# Effective trap number of junction leakage: a wrong attempt and its repair

## 1. Model

Wanted: the cell-to-cell relative variance $r=\operatorname{Var}I/\bar I^{\,2}$ of the leakage current $I$ of a storage junction. A Poisson number of identical traps has $r$ equal to the inverse of its mean number. Hence define the effective trap number $N_{\rm eff}=1/r$.

Premises:

- The traps in a cell's depletion volume form a Poisson process in energy, with constant density $G$ per unit energy. Disjoint energy intervals are independent.
- The levels $E$ fill a window of width $W$ centred on the intrinsic level $E_i$. The number $N$ of traps in a cell has mean $\bar N=GW$.
- All traps share one capture coefficient $c$, equal for electrons and holes and independent of energy and field. Statistics are nondegenerate, and the level degeneracy factor is 1.
- The depletion volume holds no free carriers. The traps generate independently and carry the whole leakage.
- $I$ is the steady, time-averaged current of one cell. Bars and $\operatorname{Var}$ refer to the ensemble of cells.

**One trap.** Put $x=(E-E_i)/kT$, with $k$ the Boltzmann constant and $T$ the temperature. With intrinsic density $n_i$, the Shockley-Read-Hall emission rates are $e_n=cn_ie^{x}$ and $e_p=cn_ie^{-x}$. One electron-hole pair needs one emission of each kind, so it takes a mean time $1/e_n+1/e_p$. With elementary charge $q$, the current is

$$i=q\,\frac{e_ne_p}{e_n+e_p}=i_0\,s,\qquad s=\operatorname{sech}x,\qquad i_0=\frac{qcn_i}{2}.\tag{1}$$

**Average over levels.** Angle brackets denote the uniform average over $-a\le x\le a$, where $a=W/2kT$. Since $\arctan(\sinh x)$ is an antiderivative of $\operatorname{sech}x$,

$$\langle s\rangle=\frac{\arctan(\sinh a)}{a}\;\simeq\;\frac{\pi kT}{W}.\tag{2}$$

Here and below, $\simeq$ marks the leading term for a wide window, $a\gg1$.

**Setting.** A silicon storage junction with $G$ = 20 per eV at 85 °C, so $kT$ = 30.9 meV and $GkT$ = 0.617. For $W$ take the compiled 300 K band gap of silicon, 1.12 eV (Wing 2021). Using this width at the operating temperature and centring it on $E_i$ are assumptions, and the numbers below are the model's. They give $a$ = 18.1.

## 2. Wrong attempt

**This derivation contains a faulty line, and its result is wrong.**

**Line A.** The cell current is a sum over a Poisson number of independent traps, $I=i_0\sum_{j=1}^{N}s_j$.

**Line B.** Its mean is $\bar I=\bar N i_0\langle s\rangle\simeq\pi GkT\,i_0$.

**Line C.** Its variance is that of a compound Poisson sum, $\operatorname{Var}I=\bar N i_0^2\langle s^2\rangle$.

**Line D.** Reuse the average (2): $\langle s^2\rangle=\langle s\rangle^2\simeq(\pi kT/W)^2$.

**Line E.** Then $\operatorname{Var}I=\bar I^{\,2}/\bar N$, and

$$r_{\rm wrong}=\frac{1}{GW},\qquad N_{\rm wrong}=GW.\qquad\textbf{(wrong)}$$

In the setting this claims 22.4 effective traps and a relative standard deviation of 21.1 %.

## 3. Symptom

**Traps that carry almost no current count in full.** By (1), a trap at the edge of the window carries 2.6 × 10⁻⁸ times the current of a trap at $E_i$. Yet $N_{\rm wrong}=GW$ gives both the same weight.

**The variance falls when independent contributions are added.** Widen the window at fixed $G$ and $T$. The added traps are independent of those already present, so their variance adds to the total. The variance cannot decrease. Lines B and E, with the finite-window form of (2), give:

| $W$ | $\bar N$ | $\bar I/i_0$ | $\operatorname{Var}I/i_0^2$ (wrong) |
|---|---|---|---|
| $4kT$ | 2.47 | 1.61 | 1.05 |
| $8kT$ | 4.94 | 1.89 | 0.726 |
| $16kT$ | 9.88 | 1.94 | 0.380 |
| whole gap | 22.4 | 1.94 | 0.168 |

The mean saturates while the claimed variance drops. For $W\to\infty$ it would vanish as $1/W$: distant, idle traps would make all cells leak alike.

**A lower bound is violated.** The slice $|x|\le1$ holds on average $2GkT$ traps, each with $s\ge\operatorname{sech}1$. Apply line C to this slice. The remaining traps add a nonnegative variance, so for $a\ge1$

$$\operatorname{Var}I\ \ge\ 2GkT\,i_0^2\operatorname{sech}^2 1.$$

In units of $i_0^2$ the bound is 0.518. The attempt gives 0.168 for the whole gap, less than the slice contributes by itself.

## 4. Faulty line

**Line D** replaces the mean square of sech by the square of its mean. The two differ by the variance of $s$:

$$\langle s^2\rangle-\langle s\rangle^2=\big\langle(s-\langle s\rangle)^2\big\rangle\ge0.$$

Equality requires all traps to carry the same current. Line D therefore swaps the actual traps for identical ones of current $i_0\langle s\rangle$.

The scaling shows the fault. A fraction of order $kT/W$ of the traps has $s$ of order 1, and beyond it $s$ decays exponentially. Both $\langle s\rangle$ and $\langle s^2\rangle$ are thus of first order in $kT/W$. Squaring the mean counts this fraction twice and gives second order.

## 5. Mended derivation

**Step 1: condition on the number.** For fixed $N$ the levels are independent and uniform. The current then has mean $Ni_0\langle s\rangle$ and variance $Ni_0^2(\langle s^2\rangle-\langle s\rangle^2)$.

**Step 2: let the number vary.** The law of total variance, with $\operatorname{Var}N=\bar N$, gives

$$\operatorname{Var}I=\underbrace{\bar Ni_0^2\big(\langle s^2\rangle-\langle s\rangle^2\big)}_{\text{scatter of levels}}+\underbrace{\bar Ni_0^2\langle s\rangle^2}_{\text{scatter of number}}=\bar Ni_0^2\langle s^2\rangle.\tag{3}$$

This proves line C. Line D deletes the first term.

**Step 3: square first, then average.** Since $\tanh x$ is an antiderivative of $\operatorname{sech}^2x$,

$$\langle s^2\rangle=\frac{1}{2a}\int_{-a}^{a}\operatorname{sech}^2x\,dx=\frac{\tanh a}{a}\simeq\frac{2kT}{W}.\tag{4}$$

**Step 4: assemble.** With $\bar N=2a\,GkT$,

$$\bar I=2GkT\,i_0\arctan(\sinh a),\qquad \operatorname{Var}I=2GkT\,i_0^2\tanh a.$$

The variance now rises with the window width and saturates, which removes the symptom. The effective number is

$$N_{\rm eff}=2GkT\,\frac{\arctan^2(\sinh a)}{\tanh a}.\tag{5}$$

**Step 5: take the limits.** For $a\to0$ the traps become identical and $N_{\rm eff}/\bar N\to1$. For a wide window, $\arctan(\sinh a)\to\pi/2$ and $\tanh a\to1$, so

$$\boxed{\,r=\frac{2}{\pi^2GkT},\qquad N_{\rm eff}=\frac{\pi^2}{2}\,GkT\,}\tag{6}$$

This holds under the premises of section 1 with $W\gg kT$. The width $W$, the capture coefficient and $n_i$ have cancelled. In the setting, (5) and (6) differ by a fraction 3.4 × 10⁻⁸.

**Meaning of the equivalence.** Take a Poisson number of identical traps with mean $N_{\rm eff}$, each carrying $i_{\rm eff}=2i_0/\pi$. They reproduce the mean $\pi GkT\,i_0$ and the variance $2GkT\,i_0^2$. Their mean number equals that of the actual traps in an energy interval $\pi^2kT/2$, here 0.152 eV.

The equivalence does not extend to the third cumulant. By Campbell's theorem the wide window has

$$\kappa_3=GkT\,i_0^3\int_{-\infty}^{\infty}\operatorname{sech}^3x\,dx=\frac{\pi}{2}GkT\,i_0^3.$$

This is $\pi^2/8$ times the value $N_{\rm eff}\,i_{\rm eff}^3$ of the identical traps.

## 6. Size of the error

The mean current is unaffected. The variance is too small, and the effective number too large, by the factor

$$\frac{r}{r_{\rm wrong}}=\frac{N_{\rm wrong}}{N_{\rm eff}}=\frac{\langle s^2\rangle}{\langle s\rangle^2}\simeq\frac{2W}{\pi^2kT}.$$

In the setting this factor is 7.35.

The mended variance levels off at 1.23 $i_0^2$ as the window widens, while the wrong one peaks at a width of a few $kT$ and then falls below the lower bound of section 3. Both are plotted against $W$ at fixed $G$ = 20 per eV and 85 °C, using the finite-window averages (2) and (4). They agree for a narrow window, where the traps are nearly identical; the distance that opens between them is the scatter of levels that line D deletes.

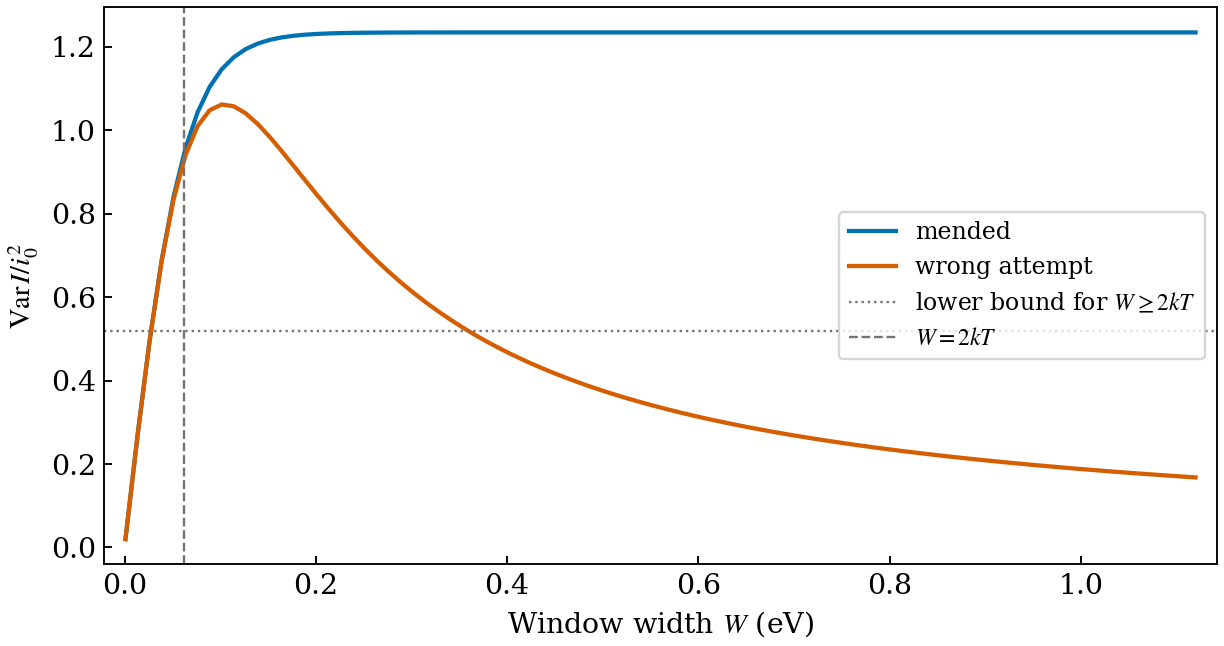

| Quantity | Wrong | Mended |
|---|---|---|
| $\langle s^2\rangle$ | 0.00749 | 0.0551 |
| $\operatorname{Var}I/i_0^2$ | 0.168 | 1.23 |
| Relative variance $r$ | 0.0446 | 0.328 |
| Relative standard deviation $\sqrt r$ | 21.1 % | 57.3 % |
| Effective trap number | 22.4 | 3.05 |

The deleted term of (3), the scatter of levels, makes up 86.4 % of the variance. The standard deviation is underestimated by a factor 2.71.

**Consequence for retention.** Let a cell fail after losing a fixed charge $Q$ at constant current. Its retention time is $t=Q/I$; put $t_0=Q/\bar I$. A cell whose leakage lies three standard deviations above the mean has

$$\frac{t}{t_0}=\frac{1}{1+3\sqrt r}.$$

The wrong attempt gives 0.612 for this ratio, and the mended result gives 0.368. A refresh interval set to 0.612 $t_0$, meant to cover leakage up to three standard deviations above the mean, covers 1.11 standard deviations.